# Two collision rates from a Corbino disc: tomographic flow as an inverse problem

## The readings

**Lecturer:** Model a Corbino disc of bilayer graphene as a degenerate two-dimensional Fermi liquid with one isotropic parabolic band, fourfold spin and valley degeneracy, and no Landau interaction parameters. The density $n$ is 10¹² cm⁻², and the assumed band mass $M$ is 0.03 electron masses. Everything we infer belongs to this model. The Fermi velocity $v=\hbar\sqrt{\pi n}/M$ is 6.84 × 10⁵ m/s, and the Drude weight $D=ne^2/M$ is 9.39 × 10⁹ S/s.

A slowly varying magnetic flux induces an azimuthal field $E_0J_1(kr)$, with $J_1$ a Bessel function. We record the part of the azimuthal sheet current that has the same shape, $\sigma(k)E_0J_1(kr)$. These readings are made for the exercise, and each has an independent relative standard error $\Delta$ of 2 %.

| Row $i$ | Period $2\pi/k$ (µm) | $\sigma$ (S) |
|---|---|---|
| 1 | 32 | 10.6 |
| 2 | 8 | 0.818 |
| 3 | 2 | 0.0896 |
| 4 | 1 | 0.0287 |
| 5 | 0.5 | 0.00942 |

Find the rates at which collisions relax even and odd deformations of the Fermi circle.

**Student:** A Bessel function isn't a plane wave, and a disc has rims. Why should a single $k$ describe the response?

**Lecturer:** Average the transverse wave $(\hat{\mathbf z}\times\hat{\mathbf k})e^{i\mathbf k\cdot\mathbf r}$ over the directions of $\mathbf k$. The result is azimuthal, with amplitude $iJ_1(kr)$. Our drive therefore consists of transverse waves of one wave number, and an isotropic sheet answers all of them with the same conductivity. I take as a premise that the ring is wide enough for the recorded part of the current to be that of an unbounded sheet. The other premises are linear static response, $k$ far below the Fermi wave number, and no loss of momentum to impurities or phonons.

**Student:** Then it's a viscous fluid. Balancing the electric force against the viscous force $-M\nu k^2u$ on an electron drifting at speed $u$ gives

$$\sigma(k)=\frac{D}{\nu k^2},\tag{1}$$

with $\nu$ the kinematic viscosity. But rows 3 and 5 give $\sigma\propto k^{-p}$ with $p$ equal to 1.62 ± 0.02, and I need 2.

**Lecturer:** So keep (1) as the definition of a scale-dependent viscosity $\nu(k)$, and calculate it.

## From the kinetic equation to the viscosity

**Lecturer:** Put $\mathbf k$ along $x$ and the field $Ee^{ikx}$ along $y$, and measure the velocity angle $\theta$ from $\mathbf k$. For charge $-e$, write the departure from the Fermi function $f_0(\varepsilon)$ as

$$\delta f=-eEv\left(-\frac{\partial f_0}{\partial\varepsilon}\right)e^{ikx}\sum_{m\ge1}a_m\sin m\theta .$$

The density of states is $2n/(Mv^2)$, so the current gives $\sigma=Da_1$. By isotropy each harmonic relaxes at its own rate $\gamma_m$. The streaming term $ivk\cos\theta$ couples neighbouring harmonics, and the Boltzmann equation becomes

$$\gamma_ma_m+iz\,(a_{m-1}+a_{m+1})=\delta_{m1},\qquad z=\frac{vk}{2},\quad a_0=0.\tag{2}$$

Momentum conservation sets $\gamma_1=0$. For the others the model takes

$$\gamma_m=\gamma\quad(m\text{ even}),\qquad \gamma_m=\min(\gamma'm^4,\gamma)\quad(m\text{ odd},\ m\ge3),$$

with $\gamma'\ll\gamma$. The unknowns are $\gamma$ and $\gamma'$.

**Student:** Why should parity matter to a collision?

**Lecturer:** A collision that turns a pair of opposite momenta into another such pair changes the occupations at $\theta$ and $\theta+\pi$ equally. It leaves the odd harmonics untouched, so they get a slower rate of their own. The fourth power is a premise. The cap at $\gamma$ acts above $m_c=(\gamma/\gamma')^{1/4}$; leave it out for now, and we will check it afterwards.

Solve (2) for the ratios $a_{m+1}/a_m$, working down from large $m$, where the amplitudes vanish:

$$\nu k^2=\frac1{a_1}=\cfrac{z^2}{\gamma_2+\cfrac{z^2}{\gamma_3+\cfrac{z^2}{\gamma_4+\cdots}}}.\tag{3}$$

With our rates this reads

$$\nu=\frac{v^2}{4\gamma}F(q),\qquad q=\frac{(vk)^2}{4\gamma\gamma'},\qquad F=\cfrac{1}{1+\cfrac{q}{3^4+\cfrac{q}{1+\cfrac{q}{5^4+\cdots}}}}.\tag{4}$$

For small $q$, $F=1-q/3^4+\cdots$. That is your fluid, with the constant viscosity $v^2/4\gamma$ and $\sigma\propto k^{-2}$.

## The tomographic law

**Student:** And at large $q$? I can't read an exponent off that fraction.

**Lecturer:** Eliminate the even harmonics with $a_m=-iz(a_{m-1}+a_{m+1})/\gamma$, and for odd $m$ put $a_m=(-1)^{(m-1)/2}b_m$. The equation for $m=1$ becomes $(z^2/\gamma)(b_1-b_3)=1$, so $F=1-b_3/b_1$. The others become

$$m^4b_m=q\,(b_{m+2}-2b_m+b_{m-2}).$$

When $b_m$ varies slowly, the bracket is $4\,d^2b/dm^2$. Introduce

$$m_k=(4q)^{1/6}=\left[\frac{(vk)^2}{\gamma\gamma'}\right]^{1/6},\qquad \xi=\frac{m}{m_k}.$$

For $m_k\gg1$ the equation is $d^2b/d\xi^2=\xi^4b$, and the next Taylor term of the difference is smaller by a factor of order $m_k^{-2}$. The decaying solution is a modified Bessel function, whose expansion at small $\xi$ gives

$$b\propto\sqrt\xi\,K_{1/6}(\xi^3/3)\propto1-C\xi+O(\xi^6),\qquad C=6^{2/3}\,\frac{\Gamma(5/6)}{\Gamma(1/6)}.$$

Here $\Gamma$ is the gamma function, and $C$ is 0.670. Inserting $\xi=1/m_k$ and $\xi=3/m_k$ into $1-b_3/b_1$ yields

$$F\simeq\frac{2C}{m_k-C}.\tag{5}$$

To leading order $F=2C/m_k$, and therefore

$$\nu\simeq\frac C2\,v^{5/3}\left(\frac{\gamma'}{\gamma^5}\right)^{1/6}k^{-1/3},\qquad \sigma\propto k^{-5/3}.\tag{6}$$

**Student:** What are the electrons doing to produce a sixth root?

**Lecturer:** Set $\theta=\pi/2+\phi$. The odd part of the distribution, which carries the current, is proportional to $\sum b_m\cos m\phi$. About $m_k$ harmonics add in phase at $\phi=0$, and again with opposite sign at $\phi=\pi$. The odd part is thus concentrated within angles

$$\delta\theta\sim\frac1{m_k}=\left[\frac{\gamma\gamma'}{(vk)^2}\right]^{1/6}$$

of the directions along the wave crests. The streaming term, of magnitude $vk|\sin\phi|$, couples the odd part to the even part, which relaxes at the rate $\gamma$. Eliminating the even part, as we did above, damps the odd part at the rate $(vk\sin\phi)^2/\gamma$, or $(vk\phi)^2/\gamma$ at small $\phi$. Odd relaxation acts on a peak of width $\phi$ at a rate of order $\gamma'/\phi^4$. Equating the two gives the sixth root. Transport by such narrow bundles of directions is what we call the tomographic regime.

## The inversion

**Student:** Then I'll fit (6) to the short periods and be done.

**Lecturer:** You would get one combination, $\gamma'/\gamma^5$. To separate the rates you need a reading in which they enter differently, such as row 1.

**Student:** Fine. I treat row 1 as hydrodynamic, so $\gamma=v^2/4\nu_1$, which is 5.09 × 10¹² s⁻¹. Then I solve (6) at row 5 for $\gamma'=(2\nu_5/C)^6\gamma^5k_5^2/v^{10}$ and get 1.08 × 10⁹ s⁻¹.

**Lecturer:** Compare that with the inversion of (4), which uses neither limit. The prefactor cancels in the ratio of two viscosities:

$$\frac{\nu_5}{\nu_1}=\frac{F(q_1k_5^2/k_1^2)}{F(q_1)}.\tag{7}$$

The data give 0.275 for the left side. With the fraction cut after $m=20$, a root search between $q_1=1/2$ and $q_1=10$ gives 1.95. The rates follow from

$$\gamma=\frac{v^2F(q_1)}{4\nu_1},\qquad \gamma'=\frac{(vk_1)^2}{4q_1\gamma}.$$

The even rate $\gamma$ is 4.97 × 10¹² s⁻¹, and the odd coefficient $\gamma'$ is 4.66 × 10⁸ s⁻¹.

**Student:** My $\gamma'$ is too large by a factor of 2.3, although the slope looked right. Why?

**Lecturer:** At row 5, $m_k$ is 5.63, so the angular scale $1/m_k$ is 0.18 rad. You dropped $C$ from the denominator of (5) and then took a sixth power. That step by itself multiplies the inferred $\gamma'$ by $[m_k/(m_k-C)]^6$, which is 2.1.

**Student:** Still, two parameters fitted to two numbers test nothing.

**Lecturer:** Rows 2 to 4 were not used, so the model predicts them. The table also lists the logarithmic slope $s=-d\ln F/d\ln q$, which we need for the errors.

| Row | $\nu$ from the data (cm²/s) | $q$ | $s$ | Model $\sigma$ (S) | Excess of reading over model (%) |
|---|---|---|---|---|---|
| 1 | 230 | 1.95 | 0.0224 | fitted | – |
| 2 | 186 | 31.1 | 0.163 | 0.829 | -1.4 |
| 3 | 106 | 498 | 0.196 | 0.0886 | 1.2 |
| 4 | 82.9 | 1990 | 0.192 | 0.0290 | -1.0 |
| 5 | 63.1 | 7970 | 0.187 | fitted | – |

All three predictions lie within one standard error of the readings. The local exponent of $\sigma$ is $p=2-2s$, which tends to $5/3$ as $s\to1/6$. Between rows 3 and 5 the model gives an average of 1.62, against your 1.62.

## How the errors carry through

**Student:** If a sixth power magnified my approximation, it will magnify the noise too.

**Lecturer:** Derive by how much. Let $\eta_i=\delta\ln\nu_i=-\delta\ln\sigma_i$ be the error of row $i$. Since $q\propto1/(\gamma\gamma')$, differentiating (4) gives

$$\eta_i=-(1-s_i)\,\delta\ln\gamma+s_i\,\delta\ln\gamma'.$$

Solving the equations for rows 1 and 5,

$$\delta\ln\gamma=\frac{s_1\eta_5-s_5\eta_1}{s_5-s_1},\qquad \delta\ln\gamma'=\frac{(1-s_1)\eta_5-(1-s_5)\eta_1}{s_5-s_1}.\tag{8}$$

In the limits $s_1=0$ and $s_5=1/6$, these are $-\eta_1$ and $6\eta_5-5\eta_1$. Independent errors add in quadrature, so to first order the relative standard errors are

$$\Delta_\gamma=\Delta\,\frac{\sqrt{s_1^2+s_5^2}}{|s_5-s_1|},\qquad \Delta_{\gamma'}=\Delta\,\frac{\sqrt{(1-s_1)^2+(1-s_5)^2}}{|s_5-s_1|}.$$

They come to 2.3 % for $\gamma$ and 15 % for $\gamma'$.

**Student:** Wouldn't two tomographic rows do better for $\gamma'$? Both are sensitive to it.

**Lecturer:** They are sensitive to nearly the same combination of rates, so the denominator is small. With rows 3 and 5, the same formula gives a standard error of 2.5 in $\ln\gamma'$. That exceeds unity, so at this precision the pair does not fix $\gamma'$ even to a factor of two. The information comes from the difference of the slopes.

**Student:** What about a wrong calibration, or a wrong mass?

**Lecturer:** A common calibration error has $\eta_1=\eta_5=\eta$. Equation (8) then gives $-\eta$ for $\ln\gamma$ and $+\eta$ for $\ln\gamma'$, with no magnification. The mass cancels from (7), so $q_1$ does not depend on it. At fixed density both $v$ and $\nu_1$ scale as $1/M$, and hence so do both inferred rates. Their ratio is independent of the assumed mass.

## Where the regime ends

**Student:** One objection remains. At row 5, $vk/\gamma$ is 1.73, so an electron travels more than $1/k$ between collisions. Couldn't the whole curve be an ordinary crossover to ballistic flow?

**Lecturer:** Test that with a single rate $\gamma$ for all $m\ge2$. The denominator $T$ of (3) then obeys $T=\gamma+z^2/T$, so

$$T=\tfrac12\left(\gamma+\sqrt{\gamma^2+4z^2}\right),\qquad \sigma=\frac{DT}{z^2}.$$

Fix this rate from row 1. The prediction for row 3 is 0.0432 S, against the reading of 0.0896 S, a miss of more than ten standard errors.

As for $vk/\gamma$, eliminating the even harmonics required no inequality between $vk$ and $\gamma$. What (6) requires is that many odd harmonics take part and that they lie below the cap, $1\ll m_k\ll m_c$. In terms of the wave number this is

$$\sqrt{\gamma\gamma'}\ll vk\ll\gamma\left(\frac{\gamma}{\gamma'}\right)^{1/4}.\tag{9}$$

With the inferred rates the two bounds are 4.8 × 10¹⁰ s⁻¹ and 5.1 × 10¹³ s⁻¹, and row 5 lies between them at 8.6 × 10¹² s⁻¹.

**Student:** You promised to check the cap.

**Lecturer:** We found $m_c$ to be 10.2, so every rate from $m=10$ onward equals $\gamma$, and $T$ replaces that tail of (3). Restoring the cap this way lowers the model's $\nu_5$ by 0.21 %, less than a fifth of the error of the reading.

The cap also supplies the ballistic limit. As $z$ grows, $T\to z$, and each of the finitely many levels above the tail tends to $z$ as well. Then $\nu k^2\to vk/2$ and $\sigma\to2D/(vk)$.

The viscosity $\nu(k)$ from (3), with the cap and the inferred rates $\gamma$ of 4.97 × 10¹² s⁻¹ and $\gamma'$ of 4.66 × 10⁸ s⁻¹, is plotted here with the five readings; the vertical lines bound the window (9). The leading-order law (6) has nearly the right slope at the short periods but lies below the readings. The single-rate curve fixed from row 1 stays far above the other four and joins the two-rate curve again only on the way to the ballistic limit.

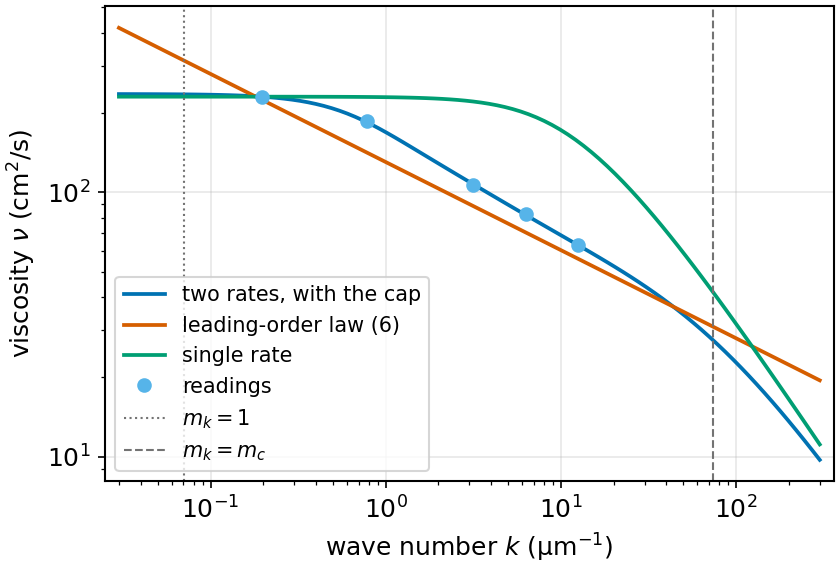

**Student:** So the conductivity falls as $k^{-2}$ below the window (9), as $k^{-5/3}$ deep inside it, and as $k^{-1}$ above it. The viscosity goes from a constant through $k^{-1/3}$ to $k^{-1}$. The plateau fixes $\gamma$, and the tomographic stretch then fixes $\gamma'$ through $\gamma'/\gamma^5$.